# A monolayer on cobalt: Drude's first-order law and the lost change of $r_s$

## The wrong attempt

**Lecturer:** The calculation on your sheet is wrong. It expands $r_p$ in the film thickness and leaves $r_s$ at its bare value. Give me the model and the steps in order, and we will label the wrong lines with a W.

**Student:** I want the change in the ellipsometric ratio when a self-assembled organic inhibitor monolayer covers cobalt. I represent the monolayer by a homogeneous, isotropic slab of thickness $d$ and real relative permittivity $\varepsilon_f\ge 1$, and the metal by an isotropic half-space of relative permittivity $\varepsilon_m$. The ambient is vacuum, the interfaces are flat and sharp, and all media are linear, local and nonmagnetic. A plane wave of vacuum wavelength $\lambda$ arrives at an angle $\varphi$ from the normal, with $0\le\varphi<\pi/2$.

**Lecturer:** The signs depend on the conventions, so state those too.

**Student:** The time factor is $e^{-i\omega t}$, so the absorbing metal has $\operatorname{Im}\varepsilon_m>0$. I label ambient, film and metal by $j=a,f,m$. The normal component of the wave vector in medium $j$, in units of $2\pi/\lambda$, is

$$q_j=\sqrt{\varepsilon_j-\sin^2\varphi},\qquad q_a=\cos\varphi ,$$

where the root is positive if it is real and has a positive imaginary part otherwise. The coefficient $r_s$ is the ratio of reflected to incident electric field, and $r_p$ is the ratio of reflected to incident magnetic field. In each case I use the component perpendicular to the plane of incidence, evaluated at the top of the film. The Fresnel coefficients of one interface then have the same form for both polarizations:

$$r_{jk}=\frac{Y_j-Y_k}{Y_j+Y_k},\qquad Y_j=q_j\ \ (s),\qquad Y_j=\frac{q_j}{\varepsilon_j}\ \ (p). \tag{1}$$

I define the ellipsometric angles by $\rho=r_p/r_s=\tan\Psi\,e^{-i\Delta}$, and a zero marks the bare metal. Since $\ln\rho=\ln\tan\Psi-i\Delta$, a small change of $\rho$ gives, to first order,

$$\delta\Psi=\tfrac12\sin 2\Psi_0\,\operatorname{Re}\!\left(\frac{\rho}{\rho_0}-1\right),\qquad \delta\Delta=-\operatorname{Im}\!\left(\frac{\rho}{\rho_0}-1\right). \tag{2}$$

**Lecturer:** Now put in the film.

**Student:** Summing the multiple reflections gives the Airy formula,

$$r=\frac{r_{af}+r_{fm}\,e^{ixq_f}}{1+r_{af}\,r_{fm}\,e^{ixq_f}},\qquad x=\frac{4\pi d}{\lambda}. \tag{3}$$

At $d=0$ it reduces to the bare coefficient $r^0=(Y_a-Y_m)/(Y_a+Y_m)$. I write $r/r^0=1+\delta+O(x^2)$, where $\delta$ is $x$ times the logarithmic derivative of (3) at $x=0$:

$$\delta=ixq_f\,\frac{r_{fm}\,(1-r_{af}^2)}{(r_{af}+r_{fm})(1+r_{af}r_{fm})}.$$

With $D=(Y_a+Y_f)(Y_f+Y_m)$, equation (1) gives

$$r_{af}+r_{fm}=\frac{2Y_f(Y_a-Y_m)}{D},\qquad 1+r_{af}r_{fm}=\frac{2Y_f(Y_a+Y_m)}{D},$$

$$r_{fm}(1-r_{af}^2)=\frac{4Y_aY_f(Y_f^2-Y_m^2)}{D^2}.$$

The factors $D^2$ cancel and leave

$$\delta=ix\,\frac{q_fY_a}{Y_f}\,\frac{Y_f^2-Y_m^2}{Y_a^2-Y_m^2}. \tag{4}$$

For $p$ polarization $q_f/Y_f=\varepsilon_f$ and $Y_a=\cos\varphi$. With the abbreviation $B=\varepsilon_m\cos^2\varphi-\sin^2\varphi$, the two differences of squares are

$$Y_f^2-Y_m^2=\frac{(\varepsilon_m-\varepsilon_f)\left[\varepsilon_f\varepsilon_m-(\varepsilon_f+\varepsilon_m)\sin^2\varphi\right]}{\varepsilon_f^2\,\varepsilon_m^2},\qquad Y_a^2-Y_m^2=\frac{(\varepsilon_m-1)B}{\varepsilon_m^2}.$$

Therefore

$$\delta_p=ix\cos\varphi\;\frac{\varepsilon_m-\varepsilon_f}{\varepsilon_m-1}\;\frac{\varepsilon_f\varepsilon_m-(\varepsilon_f+\varepsilon_m)\sin^2\varphi}{\varepsilon_f\,B}. \tag{5}$$

**Lecturer:** Everything through (5) is correct. The next two lines get the W.

**Student:** The electric field of the $s$ wave is tangential. At the bare metal surface its amplitude, relative to the incident one, is $1+r_s^0=2\cos\varphi/(\cos\varphi+q_m)$, which tends to zero as $|\varepsilon_m|$ grows. The monolayer sits near a node, so I took the $s$ reflection to be unchanged:

$$r_s=r_s^0+O(x^2).\qquad\text{(wrong)} \tag{W1}$$

The whole change of $\rho$ then comes from $r_p$:

$$\frac{\rho}{\rho_0}-1=ix\cos\varphi\;\frac{\varepsilon_m-\varepsilon_f}{\varepsilon_m-1}\;\frac{\varepsilon_f\varepsilon_m-(\varepsilon_f+\varepsilon_m)\sin^2\varphi}{\varepsilon_f\,B}+O(x^2).\qquad\text{(wrong)} \tag{W2}$$

## The symptom

**Student:** I did check it. It is dimensionless, it vanishes at $d=0$, and it vanishes if I formally set $\varepsilon_f=\varepsilon_m$, where the film is more of the same metal. Why is that not enough?

**Lecturer:** A film can disappear into either of its neighbours, and you tried one of them. Make the film out of vacuum.

**Student:** With $\varepsilon_f=1$ the first fraction in (W2) is 1. The numerator of the second becomes $\varepsilon_m-(1+\varepsilon_m)\sin^2\varphi$, which is $B$, so that fraction is 1 as well. My formula gives

$$\frac{\rho}{\rho_0}-1=ix\cos\varphi,\qquad \delta\Delta=-\frac{4\pi d}{\lambda}\cos\varphi.\qquad\text{(wrong)}$$

**Lecturer:** You predict that $\Delta$ shifts when a layer of vacuum is laid on a metal that already stands in vacuum. The sample is the same as before, and $d$ is a length you may choose freely. That is the symptom.

**Student:** Then the mistake could be in (5), because $r_p$ should not change either.

**Lecturer:** Put $\varepsilon_f=1$ into (3), without expanding. Then $r_{af}=0$ and $r_{fm}=r^0$, so

$$r=r^0\,e^{ix\cos\varphi} \tag{6}$$

for each polarization. You evaluate the fields at the top of the film, and that plane now lies a distance $d$ above the metal. The exponential is the phase of the trip down to the metal and back. Equation (5) reproduces its first-order term correctly. The same exponential multiplies $r_s$, so it cancels in $\rho$. You kept it in the numerator and removed it from the denominator.

**Student:** A vacuum film is an artificial case. Does the formula fail for a film with $\varepsilon_f>1$?

**Lecturer:** Go to normal incidence. There $q_j=\sqrt{\varepsilon_j}$, so $Y_j$ for $p$ is the reciprocal of $Y_j$ for $s$. Replacing both $Y$ in (1) by their reciprocals reverses the sign of $r_{jk}$. In (3) the numerator then changes sign and the denominator does not. Hence $r_p=-r_s$ and $\rho=-1$ for every thickness of an isotropic film.

**Student:** And at $\varphi=0$ my (W2) gives $ix(\varepsilon_m-\varepsilon_f)/(\varepsilon_m-1)$, which is not zero. So the correct first-order term has to vanish in three cases: at $\varepsilon_f=\varepsilon_m$, at $\varepsilon_f=1$ and at $\varphi=0$. Mine vanishes in the first and fails in the other two.

## The faulty line

**Lecturer:** The faulty line is (W1). Nothing in the derivation of (4) depended on the polarization, so you can calculate the change of $r_s$ directly.

**Student:** For $s$ polarization $q_f/Y_f=1$. The terms $\sin^2\varphi$ cancel in the differences, which leaves $Y_f^2-Y_m^2=\varepsilon_f-\varepsilon_m$ and $Y_a^2-Y_m^2=1-\varepsilon_m$. So

$$\delta_s=ix\cos\varphi\;\frac{\varepsilon_m-\varepsilon_f}{\varepsilon_m-1}. \tag{7}$$

That is the factor standing in front of the last fraction in (5).

**Lecturer:** It is of first order in $d$, like $\delta_p$, and (W1) claimed that it was of second order. It also contains the factor $\varepsilon_m-\varepsilon_f$, which explains why your check with a film of metal could not reveal its absence.

**Student:** I still don't see what was wrong with the node. As $|\varepsilon_m|\to\infty$ the field at the surface goes to zero, yet (7) tends to $ix\cos\varphi$. How can a film in zero field change the reflection?

**Lecturer:** That limit is the travel phase of (6) again. To separate it from the response of the film, continue the incident and reflected vacuum waves mathematically down to the metal surface and take their ratio there. The new coefficients are $\tilde r=r\,e^{-ix\cos\varphi}$, and their first-order changes are

$$\tilde\delta_p=\delta_p-ix\cos\varphi,\qquad \tilde\delta_s=\delta_s-ix\cos\varphi=-ix\cos\varphi\,\frac{\varepsilon_f-1}{\varepsilon_m-1}. \tag{8}$$

Using $\varepsilon_m-1=q_m^2-\cos^2\varphi$, you can rewrite the second of these as

$$r_s^0\,\tilde\delta_s=\frac{ix\,(\varepsilon_f-1)}{4\cos\varphi}\,\left(1+r_s^0\right)^2 .$$

In this reference plane the change of the $s$ coefficient is proportional to the square of the field at the bare surface, and it does vanish at a node. Your argument applies to $\tilde r_s$, which is referred to the metal surface. You combined it with an $r_p$ referred to the top of the film.

**Student:** Then I could refer both to the metal surface and drop $\tilde\delta_s$.

**Lecturer:** You would still be dropping a first-order term, the one in (8), which is nonzero for $\varepsilon_f>1$ and finite $\varepsilon_m$. At normal incidence $\tilde\delta_p=\tilde\delta_s$, so you would still predict a change of $\rho$ where there is none. Moving the reference plane adds the same amount to both first-order changes. Each of them depends on that choice, while their difference does not, and the change of $\rho$ has to be built from the difference.

## The mended derivation

**Student:** Then I expand numerator and denominator together:

$$\frac{\rho}{\rho_0}=\frac{1+\delta_p+O(x^2)}{1+\delta_s+O(x^2)}=1+\delta_p-\delta_s+O(x^2).$$

By (5) and (7), $\delta_p=\delta_s(1+G)$, where $G$ is the last fraction of (5) minus one:

$$G=\frac{\varepsilon_f\varepsilon_m-(\varepsilon_f+\varepsilon_m)\sin^2\varphi-\varepsilon_f\left(\varepsilon_m\cos^2\varphi-\sin^2\varphi\right)}{\varepsilon_f\,B}.$$

The two terms $\varepsilon_f\sin^2\varphi$ cancel. The terms in $\varepsilon_f\varepsilon_m$ combine to $\varepsilon_f\varepsilon_m\sin^2\varphi$, and $-\varepsilon_m\sin^2\varphi$ remains. So

$$G=\frac{\varepsilon_m\,(\varepsilon_f-1)\sin^2\varphi}{\varepsilon_f\,B}, \tag{9}$$

and $\delta_p-\delta_s=\delta_sG$. Written out, this is

$$\boxed{\;\frac{\rho}{\rho_0}-1=i\,\frac{4\pi d}{\lambda}\,\cos\varphi\,\sin^2\varphi\;\frac{\varepsilon_m\,(\varepsilon_m-\varepsilon_f)(\varepsilon_f-1)}{\varepsilon_f\,(\varepsilon_m-1)\left(\varepsilon_m\cos^2\varphi-\sin^2\varphi\right)}+O(d^2)\;} \tag{10}$$

**Lecturer:** That is Drude's first-order law for an ultrathin film, for the time factor $e^{-i\omega t}$ and a vacuum ambient. Apply the three checks.

**Student:** Each has its own factor. The factor $\varepsilon_m-\varepsilon_f$ removes a film of metal, $\varepsilon_f-1$ removes a film of vacuum, and $\sin^2\varphi$ removes the signal at normal incidence. The last two came from the subtraction. But I divided by several things along the way. What do I have to assume?

**Lecturer:** Besides the slab model, you need $\varepsilon_f$, $\varepsilon_m$, $q_f$, $\varepsilon_m-1$ and $B$ to be nonzero. The last two conditions keep the bare coefficients from vanishing. All five follow from your premises $\varepsilon_f\ge1$, $\operatorname{Im}\varepsilon_m>0$ and $\varphi<\pi/2$; for instance, $\operatorname{Im}B=\cos^2\varphi\,\operatorname{Im}\varepsilon_m>0$. Equation (10) is the leading term as $d\to0$ at fixed wavelength, angle and permittivities. We expanded the exponential and the quotients, so we use it for $|xq_f|\ll1$ and $|\delta_s|,|\delta_p|\ll1$, and we can find its remainder in a given case by comparing with (3).

## The size of the error

**Student:** Both first-order changes are small for a monolayer. Can leaving one of them out matter much?

**Lecturer:** The signal is small in the same proportion. For $G\neq0$, divide the first-order term of (W2) by that of (10):

$$\frac{\delta_p}{\delta_p-\delta_s}=1+\frac1G. \tag{11}$$

The relative error is $1/G$, and $G$ contains no $d$. When $|G|<1$, the term you dropped is larger in magnitude than the whole correct signal.

**Student:** At least the error should go away for a perfect conductor.

**Lecturer:** Let $|\varepsilon_m|\to\infty$ in (9) at fixed angle. Then $G\to(1-1/\varepsilon_f)\tan^2\varphi$, which is finite, so the relative error stays nonzero even there.

For numbers, take assumed round parameters: $\varepsilon_m=-12+20\,i$ for the metal that stands for the cobalt, and $\varepsilon_f=2.25$ and $d$ = 2 nm for the monolayer. The results belong to this model and are not measured properties of cobalt or of an inhibitor. Let the wavelength be 633 nm and the angle of incidence 70°.

**Student:** The bare metal has $\Psi_0$ = 33.34° and $\Delta_0$ = 127.76°. The expansion parameters are $x=0.0397$ and $xq_f=0.0464$. Equations (5), (7) and (9) give

$$\delta_p=0.0087+0.0620\,i,\qquad \delta_s=-0.0006+0.0140\,i,$$

$$G=3.40-0.81\,i .$$

So the dropped term has 28.6% of the magnitude of the correct signal. I convert both first-order results to angles with (2). For comparison I calculate $\Psi$ and $\Delta$ from the unexpanded formula (3), with and without the film.

| Calculation | $\delta\Psi$ (degrees) | $\delta\Delta$ (degrees) |
|---|---|---|
| Airy formula (3) | 0.247 | -2.711 |
| First-order law (10) | 0.244 | -2.751 |
| Wrong formula (W2) | 0.228 | -3.551 |

The wrong formula gets both signs right, so the signs would not have warned me.

**Lecturer:** In this model $\delta_s$ is mostly imaginary, so most of the error lands in $\Delta$. Your formula overstates the drop in $\Delta$ by $\operatorname{Im}\delta_s$, which is 0.800°. The travel phase $x\cos\varphi$, your signal from a film of vacuum, accounts for 0.778° of that. Had you referred both coefficients to the metal surface and dropped $\tilde\delta_s$, the omitted term would have been 1.5% of the signal in magnitude. The bulk of your error comes from mixing the two reference planes.

Your curve for $\delta\Delta$ lies below that of (10) by nearly the travel phase at every angle, and the gap is widest at normal incidence, where the correct shift vanishes and yours is still -2.34°. The plot shows both first-order shifts and the travel-phase term $-x\cos\varphi$ against the angle of incidence, for the same permittivities, $d$ = 2 nm and $\lambda$ = 633 nm.

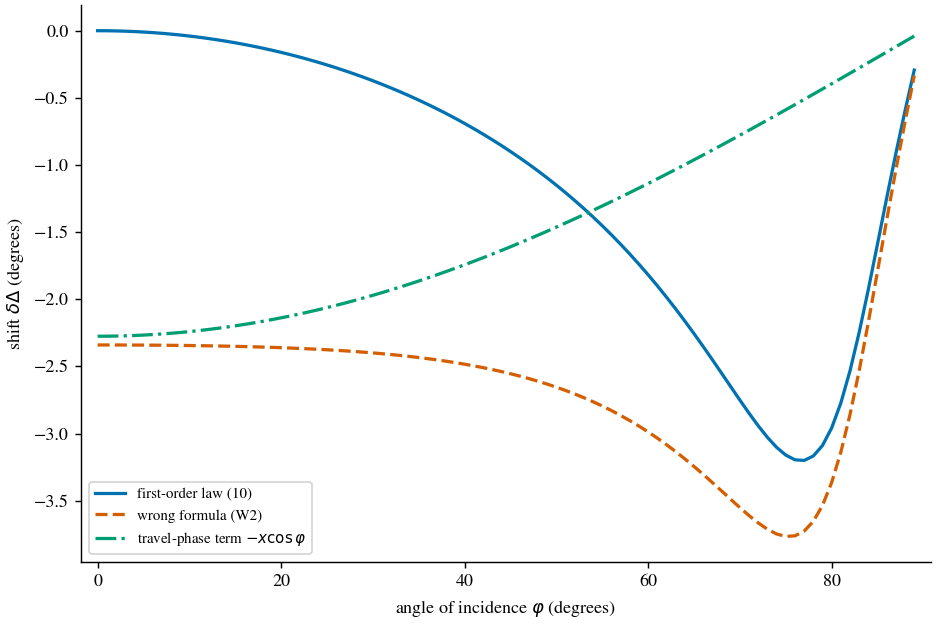

**Student:** What does it do to the thickness I would report?

**Lecturer:** Treat the $\delta\Delta$ from (3) as the reading and take the permittivities as known. Each first-order formula makes $\delta\Delta$ proportional to the thickness, so the inferred thickness is

$$d_{\text{inferred}}=d\;\frac{\delta\Delta\ \text{from (3)}}{\delta\Delta\ \text{from the first-order formula}},$$

with both shifts evaluated at the true $d$. Do it for the monolayer, then for an assumed thinner slab of 0.2 nm, and then for the monolayer at 45°.

**Student:** These are the inferred thicknesses, with their relative errors.

| Angle | True $d$ (nm) | From (10) (nm) | Error | From (W2), wrong (nm) | Error |
|---|---|---|---|---|---|
| 70° | 2 | 1.972 | -1.42% | 1.527 | -23.6% |
| 70° | 0.2 | 0.1997 | -0.14% | 0.1547 | -22.6% |
| 45° | 2 | 1.998 | -0.12% | 0.704 | -64.8% |

Equation (10) misses too. Why call mine wrong and that one an approximation?

**Lecturer:** Compare the first two rows. When the film is ten times thinner, the relative error of (10) falls about tenfold, as it should for a remainder of second order in a signal of first order. The error of (W2) stays above a fifth. As $d\to0$ the ratio of your inferred thickness to the true one tends to $\operatorname{Im}(\delta_p-\delta_s)/\operatorname{Im}\delta_p$, which is 0.775 at 70°. You have the wrong slope at $d=0$, and a thinner film does not repair a slope.

**Student:** Could I absorb the wrong slope in a calibration factor?

**Lecturer:** A single factor would not serve both angles. Your slope of $\Delta$ against $d$ is too steep by a factor of 1.29 at 70° and by a factor of 2.84 at 45°, where $|G|=0.54$ and the dropped term exceeds the signal. With (W2), one and the same model monolayer of 2 nm comes out as 1.53 nm at the first angle and 0.70 nm at the second. With the change of $r_s$ restored, it comes out as 1.97 nm and 2.00 nm.